# Margin comments on the magnetism of a zigzag edge

**The result.** A graphene half-plane with a zigzag edge has a band of zero-energy edge states for $2\pi/3<ka<4\pi/3$, where $a$ is the period along the edge. At half filling, the Hubbard repulsion projected on this band polarizes it fully for any $U>0$. The moment is $\tfrac13\mu_B$ per edge cell. The outermost site carries the polarization

$$m_0=\frac{\sqrt3}{\pi}-\frac13,$$

which is 0.218. The exchange splitting is

$$\Delta(k)=U\sum_{n\ge0}|\psi_k(n)|^2\,m_n ,$$

equal to $Um_0$ at $ka=\pi$ and vanishing at the projected Dirac points $ka=2\pi/3,\,4\pi/3$.

**Conventions.** Electrons hop between nearest neighbours with amplitude $-t$, $t>0$. Rows parallel to the edge are numbered $n=0,1,2,\dots$ from the edge inward. Row $n$ holds one site $A_n$ and one site $B_n$ per edge cell, and $A_0$ is the outermost site. The polarization is $m_n=\langle n_{n\uparrow}\rangle-\langle n_{n\downarrow}\rangle$ on $A_n$. With $g=2$, it is also the moment of that site in units of $\mu_B$. The interaction is written as

$$H_U=U\sum_r\left(n_{r\uparrow}-\tfrac12\right)\left(n_{r\downarrow}-\tfrac12\right).$$

At fixed electron number this differs from $U\sum_r n_{r\uparrow}n_{r\downarrow}$ by a constant. Two abbreviations recur:

$$x=4\cos^2\frac{ka}{2}=2+2\cos ka,\qquad \varphi=ka-\pi .$$

Hence $x=2-2\cos\varphi$, and the edge band is the interval $|\varphi|<\pi/3$, where $x<1$.

---

## First derivation: edge wave functions and an energy bound

**Beside "the edge states have zero energy".** For fixed $k$ the half-plane is a chain $A_0,B_0,A_1,B_1,\dots$. In a suitable choice of phases its hoppings alternate between $-2t\cos(ka/2)$ within a row and $-t$ between rows. A zero-energy state on the $A$ sites must satisfy the equation at each $B_n$:

$$2\cos\frac{ka}{2}\,\psi_k(n)+\psi_k(n+1)=0 .$$

The amplitude is therefore multiplied by $-2\cos(ka/2)$ at each step, and the probability by $x$. Normalization requires $x<1$ and gives

$$|\psi_k(n)|^2=(1-x)\,x^n .$$

**Beside "project the interaction".** The filled valence band does not drop out of the projection. Changing the sign of all $B$ amplitudes turns a state of energy $E$ into one of energy $-E$, so valence and conduction states have equal densities on every site. Let $p_n$ be the density on $A_n$ of one completely filled edge band of one spin:

$$p_n=\int_{-\pi/3}^{\pi/3}\frac{d\varphi}{2\pi}\,(1-x)\,x^n .$$

Completeness leaves $\tfrac12(1-p_n)$ for the valence band. If $N_{r\sigma}$ denotes the density operator restricted to the edge band, the projected interaction is

$$H_P=U\sum_{r\in A}\left(N_{r\uparrow}-\tfrac12p_r\right)\left(N_{r\downarrow}-\tfrac12p_r\right),$$

where $p_r=p_n$ for a site in row $n$. On $B$ sites the edge band has no weight, the valence density is $\tfrac12$ per spin, and both factors vanish.

**Beside "full polarization lowers the energy".** Let $f_{k\sigma}$ be the occupation of edge state $k$ with spin $\sigma$, between 0 and 1. The deviation of the density from $\tfrac12$ is

$$\delta_{n\sigma}=\int_{-\pi/3}^{\pi/3}\frac{d\varphi}{2\pi}\,|\psi_k(n)|^2\left(f_{k\sigma}-\tfrac12\right),$$

and the mean-field energy per edge cell is $\mathcal E=U\sum_n\delta_{n\uparrow}\delta_{n\downarrow}$. Since $|f_{k\sigma}-\tfrac12|\le\tfrac12$, we have $|\delta_{n\sigma}|\le\tfrac12p_n$, hence

$$\mathcal E\ge-\frac U4\sum_n p_n^2 .$$

Filling one spin and emptying the other reaches this bound. Conversely, reaching it requires $|\delta_{0\sigma}|=\tfrac12p_0$. The weight $|\psi_k(0)|^2=1-x$ is positive throughout the band, so each spin must be completely filled or completely empty, apart from isolated $k$ points. The product must be negative, so one spin is full and the other empty. This argument uses the sign of $U$ and not its size. It also gives $m_n=p_n$.

**Beside "mean field" in the same place.** The bound survives without the mean-field step. The projected annihilation operator on site $r$ is $\sqrt{p_r}\,d_{r\sigma}$, where $d_{r\sigma}$ obeys $\{d_{r\sigma},d_{r\sigma}^\dagger\}=1$. Hence $N_{r\sigma}=p_r\,d_{r\sigma}^\dagger d_{r\sigma}$ has eigenvalues 0 and $p_r$. Each factor in $H_P$ has eigenvalues $\pm\tfrac12p_r$. The two factors on one site commute, so their product is at least $-\tfrac14p_r^2$. The polarized determinant attains this value on every site and is therefore a ground state of $H_P$.

**Beside "one third of a Bohr magneton".** The geometric series $\sum_n(1-x)x^n=1$ removes the row dependence:

$$\sum_n m_n=\int_{-\pi/3}^{\pi/3}\frac{d\varphi}{2\pi}=\frac13 .$$

The outermost site requires the integral with $1-x=2\cos\varphi-1$:

$$m_0=\frac1{2\pi}\int_{-\pi/3}^{\pi/3}(2\cos\varphi-1)\,d\varphi=\frac1{2\pi}\left(2\sqrt3-\frac{2\pi}3\right)=\frac{\sqrt3}\pi-\frac13 .$$

The next row follows in the same way from the integrand $(1-x)x$:

$$m_1=\frac{5\sqrt3}{2\pi}-\frac43,$$

which is 0.0450. The outermost row thus holds a fraction 0.654 of the edge moment.

**Beside "the splitting".** The energy of a level is the derivative of the total energy with respect to its occupation:

$$\varepsilon_{k\uparrow}=U\sum_n|\psi_k(n)|^2\,\delta_{n\downarrow},\qquad
\varepsilon_{k\downarrow}=U\sum_n|\psi_k(n)|^2\,\delta_{n\uparrow}.$$

With up as the filled spin, $\delta_{n\uparrow}=\tfrac12m_n$ and $\delta_{n\downarrow}=-\tfrac12m_n$. The levels lie at $\mp\tfrac12\Delta(k)$, and their difference is the stated $\Delta(k)$.

**Beside "it depends on $k$".** Insert the integral for $m_n$, with primes marking its variable, and sum the geometric series:

$$\frac{\Delta}{U}=\int_{-\pi/3}^{\pi/3}\frac{d\varphi'}{2\pi}\,\frac{(1-x)(1-x')}{1-xx'} .$$

At $x=0$ this is $m_0$. The derivative of $(1-x)/(1-xx')$ with respect to $x$ is $-(1-x')/(1-xx')^2$. This is negative inside the band, so $\Delta$ falls steadily from $ka=\pi$ towards either Dirac point.

The integral can be done. Its denominator is $D=1-2x+2x\cos\varphi'$, and

$$\frac{2\cos\varphi'-1}{D}=\frac1x\left(1-\frac{1-x}{D}\right).$$

The substitution $s=\tan(\varphi'/2)$ gives

$$\int_{-\pi/3}^{\pi/3}\frac{d\varphi'}{D}=4\int_0^{1/\sqrt3}\frac{ds}{1-(4x-1)s^2}.$$

For $\tfrac14<x<1$ the result is

$$\frac{\Delta}{U}=\frac{1-x}{x}\left[\frac13-\frac{2(1-x)}\pi\,\frac{\operatorname{artanh}\sqrt{(4x-1)/3}}{\sqrt{4x-1}}\right].$$

For $0<x<\tfrac14$, replace the last fraction by $\arctan\sqrt{(1-4x)/3}\,/\sqrt{1-4x}$. At $x=\tfrac14$ that fraction is $1/\sqrt3$, and $\Delta/U=1-3\sqrt3/(2\pi)$.

| $x$ | $ka/\pi$ | $\Delta/U$ |
|---|---|---|
| 0 | 1 | 0.218 |
| 1/4 | 0.839 | 0.173 |
| 1/2 | 0.770 | 0.124 |
| 3/4 | 0.715 | 0.0681 |
| 1 | 2/3 | 0 |

The last row is the limit at the Dirac point.

---

## Second derivation: the surface Green function

This route starts again from the chain, without solving for an edge wave function or minimizing an energy. It finds the magnetic state as a self-consistent solution for vanishingly small positive $U$.

**Beside "there is a surface pole".** Let $G_n(E)$ be the Green function at $A_n$ after all sites nearer the edge have been removed. Allow site energies $v_n$ on $A_n$ and $w_n$ on $B_n$. Eliminating the inner sites one after another gives

$$\frac1{G_n}=E-v_n-\frac{x\,t^2}{E-w_n-t^2G_{n+1}} .$$

First set all site energies to zero. The remaining chain is then a copy of the original, so $G_{n+1}=G_n=G$. At small $E$ the equation has two solutions to leading order:

$$G=\frac{1-x}{E}\qquad\text{or}\qquad G=\frac{E}{t^2(1-x)} .$$

A spectral weight is positive, so the first is admissible for $x<1$. Off the spectrum, a diagonal Green function decreases with $E$, so the second is admissible for $x>1$. The zero-energy pole thus exists for $x<1$ and has weight $1-x$ on the outermost site.

**Beside "a small potential moves the level".** Now let $E$, $v_n$ and $w_n$ be small quantities of the same order, with $x<1$. Then $G_{n+1}$ is large, and $t^2G_{n+1}$ dominates its denominator. To leading order the recursion becomes linear in the inverse Green function:

$$\frac1{G_n}=E-v_n+\frac{x}{G_{n+1}} .$$

Iteration from the edge inward gives

$$\frac1{G_0}=\sum_{n\ge0}x^n(E-v_n)=\frac{E-\varepsilon}{1-x},\qquad
\varepsilon=(1-x)\sum_{n\ge0}x^n v_n .$$

The remainder after $M$ steps is $x^M/G_M$. It vanishes as $M\to\infty$, because $1/G_M$ stays bounded. The energies $w_n$ have disappeared at this order. By the Hellmann–Feynman theorem, the weight of the level on $A_n$ is

$$R_n=\frac{\partial\varepsilon}{\partial v_n}=(1-x)\,x^n .$$

**Beside "iterate to self-consistency".** A spin-$\sigma$ electron on site $r$ feels the mean-field energy $U(\langle n_{r,-\sigma}\rangle-\tfrac12)$. Start from a trial polarization $s_n\ge0$ on the $A$ sites, with $s_0>0$ and mean density one per site. The site energies are $v_{n\uparrow}=-\tfrac12Us_n$ and $v_{n\downarrow}=+\tfrac12Us_n$, so

$$\varepsilon_{k\uparrow}=-\frac U2(1-x)\sum_n x^n s_n<0<\varepsilon_{k\downarrow}$$

for every $k$ inside the edge band. At half filling the Fermi level is at zero. All up edge levels are filled and all down levels are empty, however small the trial polarization.

The states away from zero energy still have to be counted. As $U\to0^+$ their spectral weight on each site approaches its value at $U=0$, which is even in $E$. The filled half contributes $\tfrac12(1-R_n)$ per spin for $x<1$ and $\tfrac12$ for $x>1$, and these parts cancel in the spin difference. The polarization after one iteration is

$$m_n=\int_{x<1}\frac{d(ka)}{2\pi}\,R_n .$$

It is nonnegative, and $m_0>0$. A second iteration therefore finds the same occupations and returns the same $m_n$. The polarized state is self-consistent, and every trial polarization of the stated kind reaches it in one step. The unpolarized solution, with all $v_n=0$, is consequently unstable against such a trial polarization.

**Beside "integrate over the edge band".** The moment and $m_0$ can be read from one counting function. Let $\mathcal N(y)$ be the fraction of the one-dimensional Brillouin zone in which $4\cos^2(ka/2)<y$. For $0\le y\le1$,

$$\mathcal N(y)=\frac2\pi\arcsin\frac{\sqrt y}{2} .$$

Since $\sum_nR_n=1$ inside the band, the total moment is $\mathcal N(1)=\tfrac13$ in units of $\mu_B$. For the outermost site, integrate by parts:

$$m_0=\int_0^1(1-y)\,d\mathcal N(y)=\int_0^1\mathcal N(y)\,dy .$$

With $y=4\sin^2 s$ this becomes

$$m_0=\frac8\pi\int_0^{\pi/6}s\sin2s\,ds
=\frac8\pi\left[-\frac{s\cos2s}{2}+\frac{\sin2s}{4}\right]_0^{\pi/6}
=\frac{\sqrt3}\pi-\frac13 .$$

**Beside "the splitting closes at the Dirac points".** Insert the self-consistent energies $v_n=\mp\tfrac12Um_n$ into the pole position. The difference between the down and up levels is

$$\Delta(k)=U(1-x)\sum_n x^n m_n .$$

At $ka=\pi$, $x=0$ and the first term alone remains, giving $Um_0$. Because $x^n\le1$ and $\sum_nm_n=\tfrac13$,

$$0\le\Delta(k)\le\frac U3(1-x),$$

so $\Delta$ vanishes at the Dirac points. There $\sum_nx^nm_n\to\tfrac13$, and $1-x$ approaches $\sqrt3$ times the distance of $ka$ from the Dirac point. The splitting therefore opens linearly, with slope $U/\sqrt3$ in the variable $ka$.

$ka$ runs across the edge band in the figure, which shows the splitting $\Delta/U$ together with its upper bound $(1-x)/3$; neither curve depends on $U$. The two meet at the Dirac points and are farthest apart at $ka=\pi$, where the splitting peaks at 0.218 and the bound reaches 1/3.

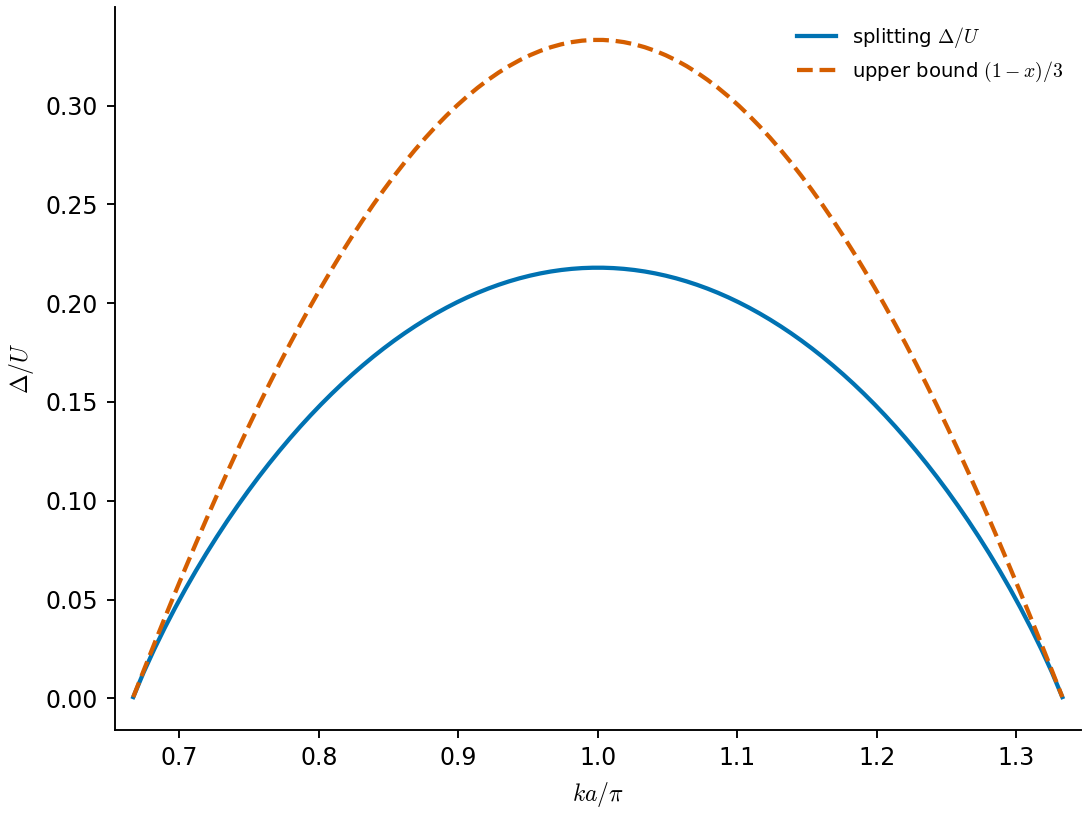

---

## What each route assumes

**Both routes** assume nearest-neighbour hopping, an on-site repulsion, half filling and a single straight edge. The level energies and the splitting are mean-field quantities with spins along one axis.

**The wave-function route** freezes the valence band as full and the conduction band as empty. Within that projected model the polarized state is lowest for every $U>0$. The operator bound extends this conclusion to all many-electron states of the projected model.

**The Green-function route** keeps the whole spectrum but takes $U/t\to0^+$ at each fixed $k$ away from the Dirac points. Its trial polarization has one sign along the edge. It establishes a self-consistent state and an instability of the unpolarized one, without comparing total energies.

---

## Transverse field on a narrow ribbon

**Beside "the field closes the gap of one spin".** Take a model ribbon with a distance of 2 nm between its outermost rows and an assumed repulsion $U=$ 2 eV. Each edge is given the polarization profile of an isolated edge. The upper edge carries an up moment and the lower edge a down moment. The spin densities are held at their zero-field values. A uniform total field $F$ in the ribbon raises the electron energy by $eFW/2$ at the upper edge and lowers it by the same amount at the lower edge, where $W$ is the width and $e>0$.

At $ka=\pi$ the hopping $2t\cos(ka/2)$ vanishes. The outermost sites are then decoupled from the rest of the ribbon, and their levels can be written down:

| Spin | Upper edge | Lower edge |
|---|---|---|
| up | $-\tfrac12Um_0+\tfrac12eFW$ | $+\tfrac12Um_0-\tfrac12eFW$ |
| down | $+\tfrac12Um_0+\tfrac12eFW$ | $-\tfrac12Um_0-\tfrac12eFW$ |

The separations of the two edge levels are

$$\Delta_\uparrow=Um_0-eFW,\qquad \Delta_\downarrow=Um_0+eFW .$$

The gap that shrinks belongs to the spin whose filled level sits on the raised edge. It closes at

$$F_c=\frac{Um_0}{eW} .$$

| $F/F_c$ | $F$ (V/nm) | $\Delta_\uparrow$ (meV) | $\Delta_\downarrow$ (meV) |
|---|---|---|---|
| 0 | 0 | 436 | 436 |
| 1/2 | 0.109 | 218 | 654 |
| 1 | 0.218 | 0 | 872 |

**Beside "the gap".** These separations refer to $ka=\pi$. At other wave vectors in the edge band $\Delta(k)$ is smaller, the states extend inward, and the two edges are coupled. The gap over the whole band, and the response of the densities to the field, require a self-consistent calculation for the finite ribbon. Within the stated premises, $F_c$ is the field at which the up levels of the two edges meet at $ka=\pi$, while the down levels there are separated by $2Um_0$.